\section*{How does the canting of a buckled Cu--O--Cu bond scale, and where are the crossovers?}

I have two spins coupled by a general tensor, $H=\mathbf S_1\cdot\mathsf J\cdot\mathbf S_2$, and I want to apply this to the buckled Cu--O--Cu bonds of La$_2$CuO$_4$. How do Moriya's rules for the vector $\mathbf D$ follow? When may I use $\tan2\phi=D/J$ for the canting angle, and what happens when the buckling, the symmetric anisotropy or an applied field becomes small or large?

\section*{Answer}

\subsection*{Symmetry fixes the direction}

Measure spins in units of $\hbar$, so that $\mathsf J$ is a real matrix of energies. Writing $\mathsf J_{ij}=J\delta_{ij}+\Gamma_{ij}+\epsilon_{ijk}D_k$, with $\Gamma$ symmetric and traceless, gives
\begin{equation}
H=J\,\mathbf S_1\cdot\mathbf S_2+\mathbf S_1\cdot\Gamma\cdot\mathbf S_2+\mathbf D\cdot(\mathbf S_1\times\mathbf S_2).
\end{equation}
A point operation $R$ acts on spins as $(\det R)R$, so it sends $\mathsf J$ to $R\mathsf JR^{T}$. Exchanging the sites also transposes the tensor, which reverses $\mathbf D$. A symmetry of the bond therefore requires
\begin{equation}\label{eq:sym}
\Gamma=R\,\Gamma R^{T},\qquad \mathbf D=\eta\,(\det R)\,R\,\mathbf D,
\end{equation}
where $\eta=-1$ if the sites are exchanged and $\eta=+1$ otherwise. With the bond along $x$ and the origin at its midpoint, this gives Moriya's rules:

\begin{center}
\begin{tabular}{lccl}
Operation & $\eta$ & Image of $\mathbf D$ & Rule\\ \hline
Inversion & $-1$ & $-\mathbf D$ & $\mathbf D=0$\\
Bisecting mirror, $x\to-x$ & $-1$ & $(-D_x,D_y,D_z)$ & in the mirror\\
Mirror containing the bond, $z\to-z$ & $+1$ & $(-D_x,-D_y,D_z)$ & normal to the mirror\\
Bisecting twofold axis $y$ & $-1$ & $(D_x,-D_y,D_z)$ & normal to the axis\\
$n$-fold axis $x$, $n\ge2$ & $+1$ & rotated about $x$ & along the bond
\end{tabular}
\end{center}

Now displace the oxygen from the midpoint along $y$, making the Cu--O--Cu angle $\pi-2\theta$. Take a model bond with the $C_{2v}$ symmetry of these three atoms and a tensor that depends smoothly on $\theta$. The mirrors $x\to-x$ and $z\to-z$ force $\mathbf D=D\hat{\mathbf z}$ and make $\Gamma$ diagonal. The reflection $y\to-y$ turns $\theta$ into $-\theta$ without exchanging the sites. Hence $D$ is odd in $\theta$, while $J$ and $\Gamma$ are even.

\subsection*{Dimensional analysis and the canting law}

Treat the spins as classical vectors of length $S$ at zero temperature, with $J>0$, $D\ge0$ and a Zeeman energy $h$ per unit spin. Dividing the energy by $JS^2$ does not move its minimum, so the angles depend on the parameters through $D/J$, $\Gamma/J$ and $h/(JS)$.

Start with $h=0$ and define
\begin{equation}
J_\perp=J-\tfrac12\Gamma_{zz},\qquad J_z=J+\Gamma_{zz},\qquad \Delta=\tfrac12(\Gamma_{xx}-\Gamma_{yy}),
\end{equation}
taking $J_\perp>0$. Put the spins in the $xy$ plane at azimuths $\alpha_1$ and $\alpha_2=\alpha_1+\pi+2\phi$. Each is then canted by $\phi$ from antiparallel alignment, the net spin is $2S\sin\phi$, and
\begin{equation}
E/S^2=-J_\perp\cos2\phi-D\sin2\phi+\Delta\cos(\alpha_1+\alpha_2).
\end{equation}
The sum and the difference of the azimuths vary independently. The minimum is $E/S^2=-\sqrt{J_\perp^2+D^2}-|\Delta|$, reached at $\phi=\phi_0$ with
\begin{equation}\label{eq:cant}
\tan2\phi_0=d,\qquad d\equiv D/J_\perp .
\end{equation}
Your formula is the case $\Gamma_{zz}=0$. Expanding the arctangent gives
\begin{equation}
\phi_0=\begin{cases}\dfrac d2-\dfrac{d^3}{6}+O(d^5), & d\ll1,\\[2ex]
\dfrac\pi4-\dfrac1{2d}+\dfrac1{6d^3}+O(d^{-5}), & d\gg1.\end{cases}
\end{equation}
The spins pass from antiparallel to perpendicular, with the crossover at $d=1$, where $\phi_0=\pi/8$.

\subsection*{Symmetric anisotropy}

The minimum of $\mathbf S_1\cdot\mathsf J\cdot\mathbf S_2$ over all directions is $-S^2$ times the largest singular value of $\mathsf J$. Since $\mathsf J$ is block diagonal, the canted state competes with a collinear state along $z$, and it wins when
\begin{equation}
\sqrt{J_\perp^2+D^2}+|\Delta|>|J_z|.
\end{equation}
For $\Delta=0$, squaring gives $3J\Gamma_{zz}+\tfrac34\Gamma_{zz}^2<D^2$. Canting thus survives for $\Gamma_-<\Gamma_{zz}<\Gamma_+$, where
\begin{equation}
\Gamma_\pm=-2J\pm2\sqrt{J^2+D^2/3}.
\end{equation}
For $D\ll J$ the lower limit tends to $-4J$, and the upper one is
\begin{equation}\label{eq:gam}
\Gamma_+=\frac{D^2}{3J}\left(1-\frac{D^2}{12J^2}+\dots\right).
\end{equation}
Just below this threshold, $\Gamma_{zz}$ changes $\tan2\phi_0$ by the relative amount $\Gamma_+/2J\simeq D^2/6J^2$. Just above it, the ground state has no canting. For $\Delta=0$, the scale against which a positive $\Gamma_{zz}$ must be small is therefore $D^2/J$.

\subsection*{Buckling}

From here on set $\Gamma=0$, so that $J_\perp=J$. The parities found above make $\phi_0$ odd in $\theta$. To cover large angles as well, assume a model law with these parities,
\begin{equation}
J=J_0\cos^22\theta,\qquad D=\kappa J_0\sin2\theta\cos2\theta,\qquad 0\le\theta<\pi/4,
\end{equation}
with assumed values $J_0=130$ meV and $\kappa=0.05$. Then $d=\kappa\tan2\theta$, and Eq.~\eqref{eq:cant} gives
\begin{equation}\label{eq:buck}
\phi_0\simeq\begin{cases}\kappa\theta\left[1+\tfrac43(1-\kappa^2)\theta^2\right], & \theta\ll1,\\[1ex]
\pi/4-(\pi/4-\theta)/\kappa, & \pi/4-\theta\ll\kappa.\end{cases}
\end{equation}
The crossover $d=1$ lies at $\theta_*=\tfrac12\arctan(1/\kappa)\simeq\pi/4-\kappa/2$. For small $\kappa$, the regime $d>1$ is confined to a narrow range near the right-angled bond.

\subsection*{Applied field}

Add $-\mathbf h\cdot(\mathbf S_1+\mathbf S_2)$ with $\mathbf h=-g\mu_B\mathbf B$ normal to $\mathbf D$ and an assumed isotropic $g=2$. For spins enclosing an angle $\pi-2\phi$, the $\mathbf D$ term is lowest when they lie in the $xy$ plane. The Zeeman term is lowest when their sum points along $\mathbf h$. Both conditions can be met together, so with $b=h/(2JS)$,
\begin{equation}
\frac{E}{JS^2}=-\cos2\phi-d\sin2\phi-4b\sin\phi .
\end{equation}
Setting the derivative to zero gives
\begin{equation}\label{eq:field}
b=\sin\phi-d\left(\cos\phi-\frac1{2\cos\phi}\right).
\end{equation}
For $d>0$ the right side rises monotonically and diverges at $\phi=\pi/2$. There is one solution, and no finite field saturates the pair. For $d=0$, by contrast, the polarization $m=\sin\phi$ equals $b$ until it saturates at $b=1$. Take $d\ll1$ in the following three regimes.

\emph{Below saturation.} Equation~\eqref{eq:field} reads $m=b+d(1-2m^2)/(2\sqrt{1-m^2})$. At fixed $b<1$, the first-order correction follows by putting $m=b$ on the right. For $b\ll1$, expanding in $m$ and iterating gives
\begin{equation}
m\simeq b+\frac d2-\frac{3d}{4}\left(b+\frac d2\right)^2 .
\end{equation}
The induced part overtakes the spontaneous part at $b\simeq d/2$. This crossover is the field $B_*=DS/(g\mu_B)$, which is independent of $J$.

\emph{Near saturation.} With $\psi=\pi/2-\phi$, Eq.~\eqref{eq:field} becomes
\begin{equation}\label{eq:psi}
d=\frac{2b\sin\psi-\sin2\psi}{\cos2\psi}=2(b-1)\psi+\frac{11b-8}{3}\psi^3+O(\psi^5).
\end{equation}
At $b=1$, the field $B_s=2JS/(g\mu_B)$, the linear term vanishes and $d=\psi^3+\tfrac74\psi^5+\dots$. Inversion yields
\begin{equation}\label{eq:third}
\psi\simeq d^{1/3}\left(1-\tfrac7{12}d^{2/3}\right).
\end{equation}
The linear and cubic terms of Eq.~\eqref{eq:psi} are comparable when $|b-1|\simeq d^{2/3}/2$. This sets the half-width over which the saturation kink is rounded.

\emph{Above saturation.} For $b-1\gg d^{2/3}$ the linear term dominates, and one iteration gives
\begin{equation}
\psi\simeq\psi_0\left[1-\frac{11b-8}{6(b-1)}\psi_0^2\right],\qquad \psi_0=\frac{d}{2(b-1)}.
\end{equation}
The deficit $1-m\simeq\psi_0^2/2$ therefore falls as $(b-1)^{-2}$.

\subsection*{Numbers for a Cu--O--Cu bond}

Take $S=1/2$ and an assumed buckling $\theta=0.05$ rad. All results below belong to this single model bond and are not measured properties of La$_2$CuO$_4$.

The couplings are $J=129$ meV and $D=0.646$ meV, so $d=0.00502$. The canting is $0.144$ degrees, which leaves a net moment of $0.00251\,\mu_B$ per copper site. The table follows the same model to larger buckling; its third row is $\theta_*$.

\begin{center}
\begin{tabular}{cccc}
$\theta$ (rad) & $d$ & $\phi_0$ (mrad) & Limit from Eq.~\eqref{eq:buck} (mrad)\\ \hline
$0.05$ & $0.00502$ & $2.508$ & $2.508$ (first form)\\
$0.2$ & $0.0211$ & $10.57$ & $10.53$ (first form)\\
$0.760$ & $1$ & $392.7$ & crossover\\
$0.78$ & $4.63$ & $679.1$ & $677.4$ (second form)
\end{tabular}
\end{center}

At $\theta=0.05$ rad, the threshold of Eq.~\eqref{eq:gam} is $\Gamma_+=0.00108$ meV: an added $\Gamma_{zz}$ above this value, with $\Delta=0$, removes the zero-field canting.

With $\Gamma=0$, the weak-field crossover lies at $B_*=2.79$ T. Saturation is approached at $B_s=1110$ T and is rounded over a half-width $B_sd^{2/3}/2=16.3$ T. At $B_s$, solving Eq.~\eqref{eq:psi} numerically gives $\psi=0.1683$ rad, against $0.1683$ rad from Eq.~\eqref{eq:third}. The same $D$ that cants each spin by $2.51$ mrad in zero field thus holds it $168$ mrad away from full alignment at $B_s$, because the leading power has changed from $d$ to $d^{1/3}$.

The angle $\psi$ from full alignment, found by solving Eq.~\eqref{eq:psi} numerically, is plotted against $b=B/B_s$ for $\theta=0.05$ rad ($d=0.00502$) and $\theta=0.2$ rad ($d=0.0211$), each with $\Gamma=0$ and its own $B_s$. For $d=0$ the angle follows $\arccos b$ and vanishes at $b=1$, whereas a finite $d$ rounds this kink over a range that grows with $d$ and leaves a tail approaching $d/[2(b-1)]$. The horizontal line is the value from Eq.~\eqref{eq:third} for the smaller buckling, which the corresponding curve crosses at $B_s$.

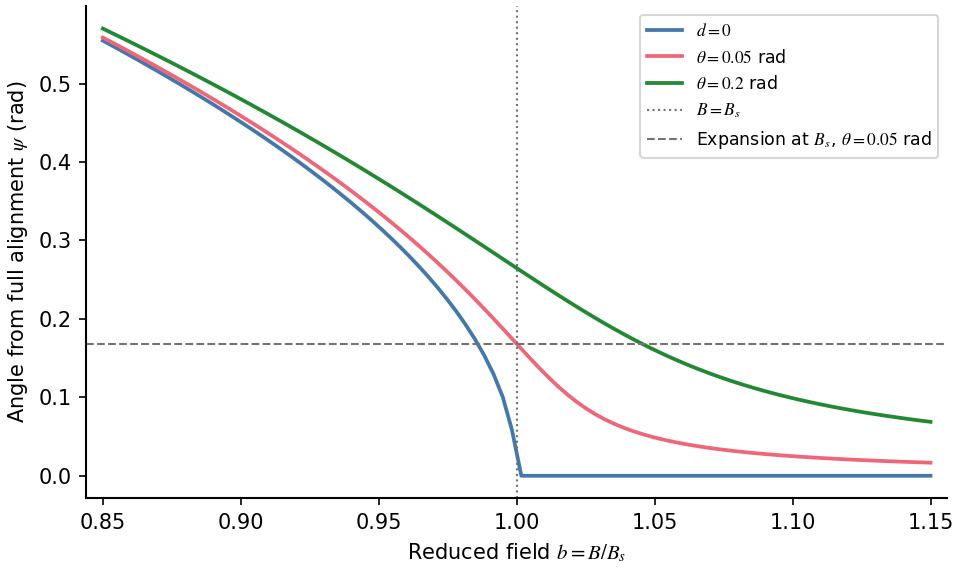

